# Where does the exponent in the Krieger–Dougherty viscosity come from?

## Question

I want to estimate the viscosity of a glob-top encapsulant, a liquid resin loaded with 35 volume percent silica, before it gels. Einstein's formula $\eta=\eta_0(1+\tfrac52\phi)$ assumes a dilute suspension, so I would like to use the Krieger–Dougherty formula

$$\eta=\eta_0\left(1-\frac{\phi}{\phi_m}\right)^{-B\phi_m}.$$

How does it follow from adding the filler a little at a time? Why does the packing limit $\phi_m$ appear in the exponent as well as in the base? And which steps are derived, and which are assumed?

## Answer

Apply Einstein's law to each small addition, treating the mixture made so far as the solvent and measuring the addition against the room that is still free. This gives $d\ln\eta=B\,d\phi/(1-\phi/\phi_m)$, whose integral is your formula. The coefficient $B=5/2$ is derived from the flow around one sphere. The effective solvent and the crowding rule are assumptions.

### Premises

Let $\phi$ be the filler volume divided by the total volume, $\eta_0$ the viscosity of the unfilled resin, and $\eta_r=\eta/\eta_0$ the relative viscosity.

1. **Resin.** It is an incompressible Newtonian liquid in creeping flow. Its temperature and degree of cure are fixed, so $\eta_0$ is a constant.
2. **Filler.** The particles are rigid, well-dispersed spheres with no slip at their surfaces. They carry no external force or torque, and Brownian motion and surface forces are left out. Filler and resin volumes add on mixing.
3. **Effective fluid.** Toward a small new portion of filler, the existing suspension acts as a homogeneous Newtonian liquid of viscosity $\eta(\phi)$.
4. **Crowding.** A step from $\phi$ to $\phi+\Delta\phi$ counts in that liquid as a concentration $c=\Delta\phi/A(\phi)$, where $A$ is the fraction of the volume still free. Each unit volume of filler withdraws a volume $1/\phi_m$ from the free volume. The constant $\phi_m$, with $0<\phi_m\le1$, is the packing limit and is an input to the model.

The result holds under these premises for $0\le\phi<\phi_m$.

### Step 1: one dilute addition

Place a sphere of radius $a$ at the origin in a liquid of viscosity $\eta_s$. A linear flow is the sum of a rigid rotation and a pure strain. A torque-free sphere turns with the rotation, which produces no viscous stress, so it suffices to treat the strain. Far away the velocity is $\mathbf u=\mathbf E\mathbf x$, where the strain-rate tensor $\mathbf E$ is symmetric and traceless.

With $r=|\mathbf x|$ and $Q=\mathbf x\cdot\mathbf E\mathbf x$, the Stokes equations $\eta_s\nabla^2\mathbf u=\nabla p$ and $\nabla\cdot\mathbf u=0$ are solved by

$$\mathbf u=\left(1-\frac{a^5}{r^5}\right)\mathbf E\mathbf x-\frac52\left(\frac{a^3}{r^5}-\frac{a^5}{r^7}\right)Q\,\mathbf x,\qquad p=-5\eta_s\frac{a^3Q}{r^5},$$

as substitution confirms. Here $p$ is measured from the pressure far away. The velocity vanishes at $r=a$ and approaches the imposed flow at large $r$.

Let $\mathbf n$ be the outward normal and $q=\mathbf n\cdot\mathbf E\mathbf n$. On the surface, $p=-5\eta_s q$ and $\partial_r\mathbf u=5(\mathbf E\mathbf n-q\mathbf n)$. The latter vector is tangential, and the derivatives of $\mathbf u$ along the surface vanish. The force per unit area on the sphere is therefore

$$\mathbf t=-p\,\mathbf n+\eta_s\,\partial_r\mathbf u=5\eta_s\,\mathbf E\mathbf n .$$

The stress $\sigma_{ij}$ inside the sphere has zero divergence, so the divergence theorem turns its volume integral into a surface integral. Using $\oint n_in_j\,dS=\tfrac43\pi a^2\delta_{ij}$,

$$\int_{\text{sphere}}\sigma_{ij}\,dV=\oint t_i\,a\,n_j\,dS=5\eta_s v\,E_{ij},\qquad v=\tfrac43\pi a^3 .$$

Now let such spheres fill a small volume fraction $c$, and let $\mathbf E$ be the strain rate averaged over the whole mixture. The strain rate is zero inside the spheres, so the liquid contributes $2\eta_s\mathbf E$ to the mean traceless stress. To first order in $c$ each sphere responds as if alone. There are $c/v$ spheres per unit volume, and together they contribute $5\eta_s c\,\mathbf E$. Defining the viscosity of the mixture by setting the sum equal to $2\eta\mathbf E$ gives Einstein's law,

$$\eta=\eta_s(1+Bc),\qquad B=\frac52, \tag{1}$$

to first order in $c$. The coefficient $B$ depends on neither the radius nor $\eta_s$. The same $B$ therefore serves at every later step, although the surrounding liquid has thickened.

### Step 2: the concentration of an addition

Start with plain volume bookkeeping. Pour a filler volume $\delta V$ into a volume $V$ of suspension at loading $\phi$. The loading rises by

$$\Delta\phi=\frac{\phi V+\delta V}{V+\delta V}-\phi=(1-\phi)\,\frac{\delta V}{V+\delta V}.$$

The new spheres thus occupy the fraction $\delta V/(V+\delta V)=\Delta\phi/(1-\phi)$ of the mixture. This has the form $\Delta\phi/A$ with $A=1-\phi$, the fraction not occupied by the earlier spheres.

Premise 4 goes further. In a packing at the limit, a unit volume of filler takes up a total volume $1/\phi_m$, consisting of itself and the resin in the gaps. The premise charges this volume to the filler at every loading. The free volume is then $V-\phi V/\phi_m$, so

$$A(\phi)=1-\frac{\phi}{\phi_m},\qquad c=\frac{\Delta\phi}{1-\phi/\phi_m}. \tag{2}$$

For $\phi_m=1$ this reduces to the plain bookkeeping. For $\phi_m<1$ and $\phi>0$, the effective concentration $c$ exceeds the fraction that the new spheres occupy. That excess is the assumed crowding.

### Step 3: many additions

By premise 3, the solvent viscosity in (1) is $\eta_s=\eta(\phi)$. Inserting (2) gives, to first order in $\Delta\phi$,

$$\eta(\phi+\Delta\phi)=\eta(\phi)\left[1+\frac{B\,\Delta\phi}{1-\phi/\phi_m}\right]. \tag{3}$$

Each addition multiplies the viscosity by a factor. Reaching the loading $\phi$ in $N$ equal steps, with (3) used at each, gives the relative viscosity

$$P_N=\prod_{k=0}^{N-1}(1+x_k),\qquad x_k=\frac{B\phi/N}{A(k\phi/N)}. \tag{4}$$

To take the limit, use $x-x^2/2\le\ln(1+x)\le x$ for $x\ge0$. Since $A$ decreases with loading, every $x_k$ is at most $B\phi/[NA(\phi)]$. Hence

$$0\le\sum_{k=0}^{N-1}x_k-\ln P_N\le\frac{B^2\phi^2}{2N\,A(\phi)^2}.$$

For $\phi<\phi_m$ the right side tends to zero as $N\to\infty$. The sum of the $x_k$ is a left Riemann sum of $B/A$, so the limit $\eta_r$ of $P_N$ obeys

$$\ln\eta_r=\int_0^\phi\frac{B\,d\phi'}{1-\phi'/\phi_m},\qquad\text{that is,}\qquad d\ln\eta=\frac{B\,d\phi}{1-\phi/\phi_m}. \tag{5}$$

The integrand increases, so the left sum lies below the integral. Every finite product $P_N$ therefore lies below the limit when $\phi>0$.

### Step 4: integration

Substitute $w=1-\phi'/\phi_m$, so that $d\phi'=-\phi_m\,dw$:

$$\ln\eta_r=-B\phi_m\int_1^{1-\phi/\phi_m}\frac{dw}{w}=-B\phi_m\ln\left(1-\frac{\phi}{\phi_m}\right).$$

Exponentiating gives the Krieger–Dougherty formula,

$$\boxed{\;\eta_r=\left(1-\frac{\phi}{\phi_m}\right)^{-B\phi_m}\;} \tag{6}$$

The $\phi_m$ in the exponent comes from this change of variable. Its role shows in the expansion at low loading,

$$\eta_r=1+B\phi+\frac B2\left(B+\frac1{\phi_m}\right)\phi^2+\dots$$

In the linear term it cancels the $1/\phi_m$ of the base, so Einstein's law is recovered for any packing limit. Crowding first enters the model at second order, and it makes $\eta_r$ diverge as $\phi\to\phi_m$.

At fixed loading, with $s=\phi/\phi_m$,

$$\frac{\partial\ln\eta_r}{\partial\phi_m}=-B\left[\ln(1-s)+\frac{s}{1-s}\right].$$

The bracket vanishes at $s=0$ and has the positive derivative $s/(1-s)^2$, so it is positive for $0<s<1$. A higher packing limit thus lowers the viscosity at a given loading.

### Why a linear free fraction?

The linear form of $A$ can be traded for a consistency requirement. Suppose the effective-fluid rule is to hold for two finite batches, which raise the loading by $\phi_1$ and then by $\phi_2$:

$$\eta_r(\phi_1+\phi_2)=\eta_r(\phi_1)\;\eta_r\!\left(\frac{\phi_2}{A(\phi_1)}\right). \tag{7}$$

Formula (6) satisfies this, because

$$1-\frac{\phi_1+\phi_2}{\phi_m}=\left(1-\frac{\phi_1}{\phi_m}\right)\left(1-\frac{\phi_2}{\phi_mA(\phi_1)}\right).$$

Conversely, let $A$ be any differentiable function that is positive below $\phi_m$, with $A(0)=1$ and $d\ln\eta_r/d\phi=B/A$. Taking the logarithm of (7) and differentiating with respect to $\phi_2$ gives

$$A(\phi_1+\phi_2)=A(\phi_1)\,A\!\left(\frac{\phi_2}{A(\phi_1)}\right).$$

Differentiating again at $\phi_2=0$ gives $A'(\phi_1)=A'(0)$. The slope is constant, and the conditions $A(0)=1$ and $A(\phi_m)=0$ then fix $A$ to be the function in (2).

### Your encapsulant

Model the silica as rigid spheres at $\phi$ = 0.35. Assume a packing limit $\phi_m$ = 0.64 and a resin viscosity $\eta_0$ = 5 Pa·s at the dispensing temperature. Both are assumed parameters, so the values below belong to this model encapsulant.

The free fraction is $A$ = 0.453, and the exponent has the magnitude $B\phi_m$ = 1.60. The product (4) approaches the limit (6) as follows:

| Number of additions | Relative viscosity |
|---|---|
| 1 (Einstein's law at the full loading) | 1.875 |
| 10 | 3.140 |
| 100 | 3.501 |
| limit, formula (6) | 3.549 |

Setting $\phi_m=1$ in (6) gives 2.94. The rise from 1.875 to that value comes from applying the dilute law repeatedly with plain volume bookkeeping, and the further rise to 3.55 comes from crowding. By (5), the slope at this loading is $d\ln\eta/d\phi$ = 5.52. By (6), raising the loading to 0.36 would increase the viscosity by 5.8 percent.

The loading $\phi$ is varied in the plot, which compares formula (6) and the ten-step product (4), both at $\phi_m$ = 0.64, with the case $\phi_m=1$ and with Einstein's law, all for $B=5/2$ and on a logarithmic viscosity axis. The four curves start with the same slope and separate as filler is added. Beyond your loading of 35 volume percent, crowding lifts (6) ever further above the curve for $\phi_m=1$, and ten additions fall increasingly short of the limit.

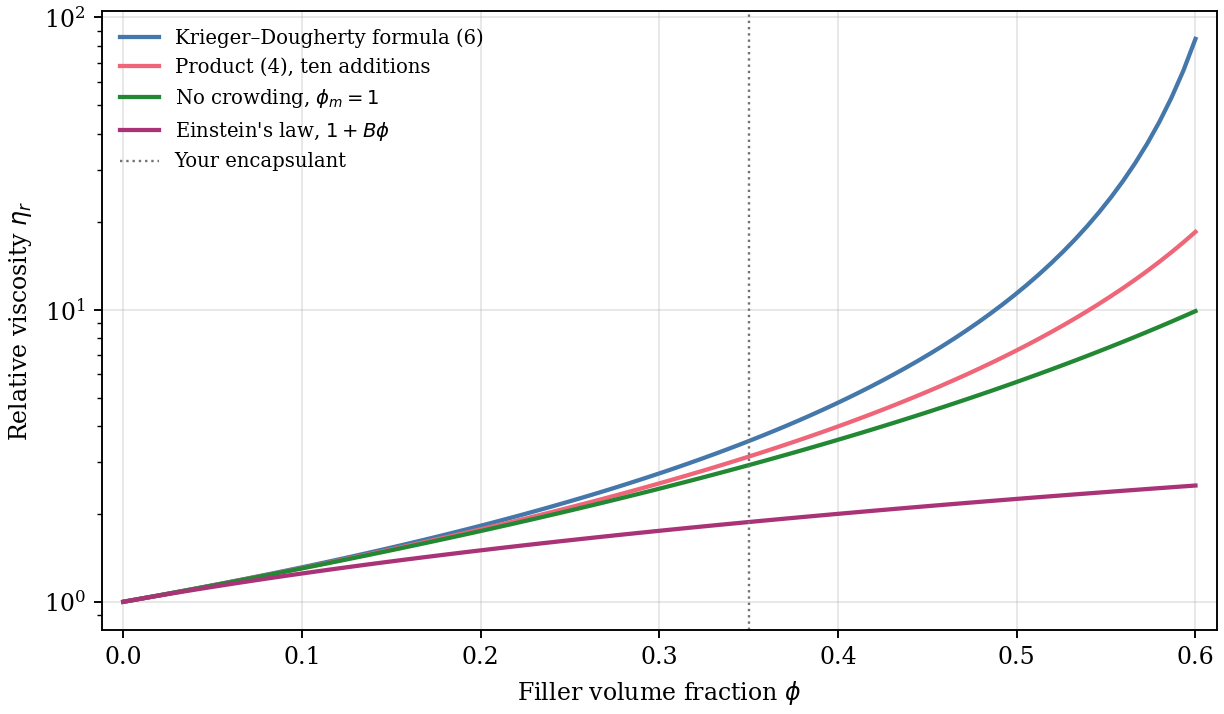

At 35 volume percent silica, the model encapsulant has the relative viscosity $\eta_r$ = 3.55 and the viscosity $\eta=\eta_0\eta_r$ = **17.7 Pa·s**.